# Appendix: Response of the cavity contact density in revised scaled particle theory

## A.1 The contact density and its two limits

A cavity of radius $R$ is a sphere that contains no molecular centre of a uniform classical liquid with number density $\rho$, pressure $P$ and temperature $T$. If $Q(R)$ is the probability that such a sphere is empty, the work of opening it is $W=-kT\ln Q$, with $k$ the Boltzmann constant. Let $\rho G(R)$ be the density of centres at the cavity surface. A shell of thickness $dR$ around an empty sphere is itself empty with probability $1-4\pi R^2\rho G\,dR$, so that

$$\frac{dW}{dR}=4\pi R^2\rho kT\,G(R). \tag{1}$$

For large cavities we take as a premise that $W$ has an expansion in integer powers of $R$, without logarithms:

$$W=\frac{4\pi}{3}PR^3+4\pi\gamma R^2\left(1-\frac{4\delta}{R}\right)+\text{const}+O(R^{-1}). \tag{2}$$

Here $\gamma$ is the surface tension of a flat boundary, and Eq. (2) defines the curvature length $\delta$. Equation (1) then gives

$$G=\frac{P}{\rho kT}+\frac{2\gamma}{\rho kT\,R}-\frac{4\gamma\delta}{\rho kT\,R^2}+O(R^{-4}). \tag{3}$$

The $R^{-3}$ term is absent because it would integrate to a logarithm in $W$.

For small cavities we assume that two centres cannot come closer than $2a$. A sphere with $R\le a$ then holds at most one centre, so $Q=1-4\pi\rho R^3/3$ and $G=1/Q$. With $\eta=4\pi\rho a^3/3$, the value and the scaled slope at $R=a$ are

$$G_a=\frac{1}{1-\eta},\qquad s=a\,G'(a)=\frac{3\eta}{(1-\eta)^2}.$$

Just beyond $a$, $Q$ gains the mean number of pairs in the sphere,

$$\frac{\rho^2}{2}\int_{2a}^{2R}g(r)\,\frac{\pi}{12}(4R+r)(2R-r)^2\,4\pi r^2\,dr .$$

For a bounded pair distribution $g(r)$ this term and its first two derivatives vanish at $R=a$. Hence $G$ and $G'$ are continuous there.

## A.2 Joining the limits

The model consists in truncating Eq. (3) after the $R^{-4}$ term and using it for all $R\ge a$. With $x=a/R$, $p=P/\rho kT$ and $A=2\gamma/(\rho kTa)$, it reads $G=p+Ax+Bx^2+Cx^4$. The two continuity conditions fix

$$B=2G_a+\frac s2-2p-\frac{3A}{2},\qquad C=\frac A2+p-G_a-\frac s2 .$$

Comparison with Eq. (3) gives $B=-2A\delta/a$, so the curvature length follows from the other parameters:

$$\delta=\frac{3a}{4}-\frac{a\,(4G_a+s-4p)}{4A}. \tag{4}$$

Collecting the terms by parameter gives

$$G=p\,w_1+A\,w_2+G_a\,w_3+s\,w_4, \tag{5}$$

$$w_1=(1-x^2)^2,\quad w_2=\tfrac12x(1-x)^2(2+x),\quad w_3=x^2(2-x^2),\quad w_4=\tfrac12x^2(1-x^2).$$

All four weights are positive for $0<x<1$. Integration of Eq. (1) from $a$, with $y=R/a$, yields

$$W=PV_e+\gamma S_e+kT\,\Phi, \tag{6}$$

$$V_e=\frac{4\pi(R-a)^3(R+3a)}{3R},\qquad S_e=\frac{4\pi(R-a)^3}{R},$$

$$\Phi=-\ln(1-\eta)+3\eta G_a\frac{(2y-1)(y-1)}{y}+\frac{3\eta s}{2}\,\frac{(y-1)^2}{y}.$$

The derivative $G_x=A+2Bx+4Cx^3$ equals $A>0$ at $x=0$ and $-s<0$ at $x=1$. Its second derivative $24Cx$ keeps one sign, so $G_x$ has a single zero $x_m$ in between. Thus $G$ rises to one maximum $G_m$ at $R_m=a/x_m$ and then decays to $p$.

## A.3 Reference state and question

A model liquid stands for saturated water at 298 K. Its assumed parameters are $\rho$ = 33 nm⁻³, $\gamma$ = 63 mN/m, $P$ = 3 kPa and $a$ = 0.13 nm, and all results below belong to this model.

These values give $\eta$ = 0.304, $A$ = 7.14 and $\delta$ = 0.0628 nm. The maximum is $G_m$ = 1.96 at $R_m$ = 0.221 nm, where $x_m$ = 0.588. The limit at large $R$ is $p$ = 2.2 × 10⁻⁵. A probe cavity of radius 1 nm costs $W$ = 368 kJ/mol.

**Question.** Each of $\gamma$, $P$, $T$ and $\rho$ is raised in turn, with the other three and $a$ held fixed and with $\delta$ following Eq. (4). In which direction, and by how much, do $G_m$, $R_m$ and the work for the probe cavity change?

## A.4 Prediction by reasoning

Let $\Delta G(x)$ be the change of Eq. (5) caused by the changes in its four coefficients. Because $G_x=0$ at the maximum, to first order in those changes

$$\Delta G_m\simeq\Delta G(x_m),\qquad \Delta R_m\simeq\frac{a}{x_m^2}\,\frac{\Delta G_x(x_m)}{G_{xx}(x_m)}. \tag{7}$$

The curvature $G_{xx}(x_m)$ = −8.84 is negative, so adding a function that falls with $x$ moves the peak outward. The slopes of the weights are

$$w_1'=-w_3'=-4x(1-x^2),\qquad w_2'=(1-x)(1-2x-2x^2),\qquad w_4'=x(1-2x^2).$$

The reference value $x_m$ lies between $(\sqrt3-1)/2$ and $1/\sqrt2$. At the peak, therefore, $w_1$ and $w_2$ fall with $x$, while $w_3$ and $w_4$ rise.

**Higher surface tension.** The coefficient $A$ grows, so $G$ rises at every $R>a$ and the peak moves up and outward. The work grows by $S_e\,\Delta\gamma$. This is the fraction $(1-a/R)^3$ of the flat-surface estimate $4\pi R^2\Delta\gamma$, or 0.659 for the probe cavity.

**Higher pressure.** The coefficient $p$ grows, and the peak again moves up and outward. Its height gains the fraction $w_1(x_m)$ = 0.428 of the rise $\Delta p$ of the large-$R$ limit. The work grows by $V_e\,\Delta P$.

**Higher temperature.** Both $p$ and $A$ fall as $1/T$, while $G_a$ and $s$ stay fixed. The peak moves down and inward. The work nevertheless grows, by $k\Phi\,\Delta T$, because the factor $kT$ in Eq. (1) cancels the fall of the first two terms of Eq. (5) and amplifies the last two.

**Higher density.** Now $p$ and $A$ fall while $G_a$ and $s$ rise. All four contributions to $\Delta G_x(x_m)$ are positive, so the peak moves inward. Each term of $\Phi$ increases with $\eta$, so the work grows by $kT\,\Delta\Phi$. The contributions to the peak height compete. For a rise to 34 nm⁻³, the first two terms of Eq. (5) contribute −0.0271 and the last two 0.0233, so a net fall is predicted.

## A.5 Calculation

In the table, "estimate" denotes Eq. (7), and "solved" denotes the result of solving $G_x=0$ with the new parameters. The last column follows from Eq. (6) for the probe cavity.

| Parameter raised to | $\Delta G_m$, estimate | $\Delta G_m$, solved | $\Delta R_m$, estimate (pm) | $\Delta R_m$, solved (pm) | $\Delta W$ (kJ/mol) |
|---|---|---|---|---|---|
| $\gamma$ = 70 mN/m | 0.102 | 0.107 | 12.1 | 11.3 | 34.9 |
| $P$ = 20 MPa | 0.063 | 0.066 | 9.6 | 9.8 | 46.2 |
| $T$ = 328 K | −0.084 | −0.081 | -9.9 | -10.4 | 5.42 |
| $\rho$ = 34 nm⁻³ | −0.0038 | −0.0029 | -5.3 | -5.3 | 2.94 |

Every predicted sign is confirmed, and in the first three rows the estimates agree with the solved values to within a tenth. Each solved $\Delta G_m$ lies above its estimate, since the new maximum cannot be lower than the new function at the old position.

Compared with $G(R)$ of the reference state, the plotted curves of Eq. (5) for the four rows of the table, all with $a$ = 0.13 nm, peak higher and farther out for raised $\gamma$ or $P$, and lower and farther in for raised $T$. These three curves leave $R=a$ with the reference value and slope, which depend only on $\eta$. The curve for raised $\rho$ starts higher and crosses the reference curve near the maximum, so its peak moves inward with almost no change in height.

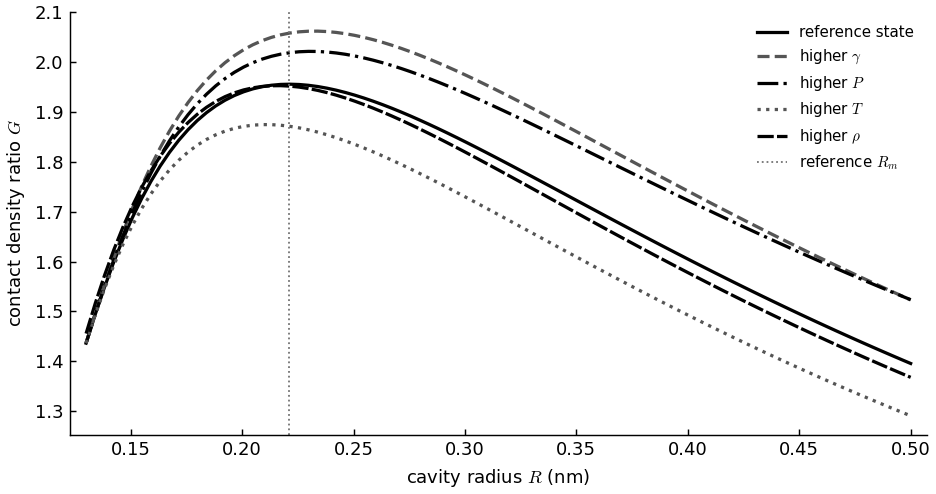

The pressure change lifts the large-$R$ limit from 2.2 × 10⁻⁵ to 0.147. By Eq. (6), the volume work $PV_e$ overtakes the surface work $\gamma S_e$ at $R=3\gamma/P-3a$. This radius shrinks from 6.3 × 10⁴ nm to 9.1 nm.

## A.6 Heating with a falling surface tension

Let the surface tension now follow the temperature as $d\gamma/dT=-b$, with an assumed $b$ = 0.15 mN/(m K), while $P$, $\rho$ and $a$ stay fixed. Equation (6) gives

$$\frac{dW}{dT}=k\Phi-bS_e .$$

The ratio $\Phi/S_e$ is a sum of positive multiples of $(y-1)^{-1}$, $(y-1)^{-2}$ and $(y-1)^{-3}$, so it falls monotonically from infinity to zero. The derivative therefore changes sign at a single radius, $R^*$ = 0.380 nm. Heating makes cavities smaller than $R^*$ more costly and larger ones less costly. For the probe cavity, $dW/dT$ changes from 181 J/(mol K) at fixed $\gamma$ to −567 J/(mol K).